A Pb centre is a silicon atom at the Si/SiO₂ interface with one unpaired electron in a dangling orbital. The black doublets are modelled from rounded, typical silicon-29 splittings. The coloured models keep an sp³ hybrid (one quarter s) and vary only the electron's weight on the central atom, using free-atom hyperfine references.

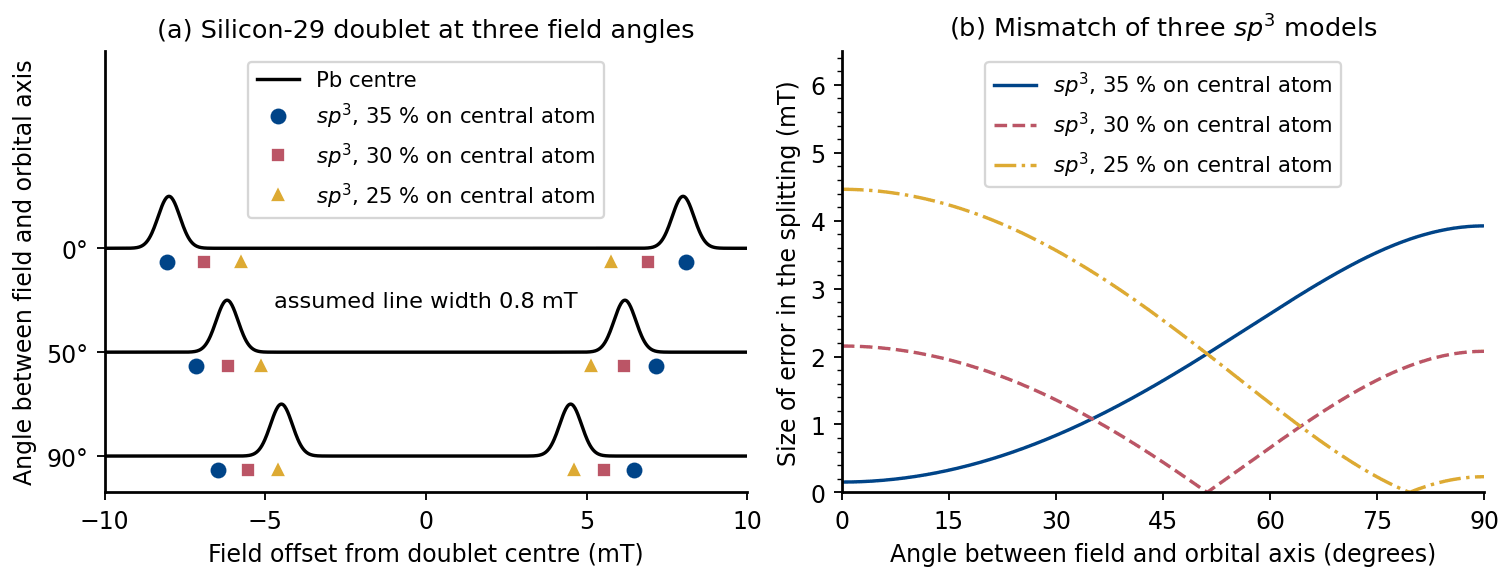

**1. You have a spectrum at one field angle only. Which model fits it best?**

Follow the lowest curve in (b). Blue wins up to about 35°, then salmon takes over until it meets yellow, which wins from there to 90°. A single orientation would therefore give a localisation that depends on the angle chosen.

**2. At 50° the salmon squares sit under the peaks in (a). What do the other two rows add?**

At 0° the squares lie inside the peaks, at 90° outside. The centre's splitting thus changes more with angle than the model's. Changing the weight multiplies every sp³ splitting by the same factor, so it cannot repair this.

**3. Would some other sp³ weight serve all angles clearly better than 30 %?**

No. The salmon curve ends at nearly equal heights in (b), with the splitting too small at 0° and too large at 90°. More weight helps the first end and harms the second; less weight does the reverse. The best compromise is therefore close to 30 %, and its worst error is still more than twice the line width.

**4. If the hybridisation may change too, does the localisation stay near 30 %?**

Read the peak separations $A_\parallel$ at 0° and $A_\perp$ at 90°. Taken with equal signs, they give a contact part $(A_\parallel+2A_\perp)/3\approx11.3$ mT and a dipolar part $(A_\parallel-A_\perp)/3\approx2.3$ mT. A full 3s electron would supply 160 mT of the first, a full 3p electron 4.1 mT of the second. The weights are about 0.07 s and 0.57 p, so the localisation is roughly 64 %, double the sp³ compromise. With too much s character, sp³ must shed total weight to keep the contact part down. Other atomic references can raise the 64 % to about 85 %, yet the hybrid stays near 11 % s.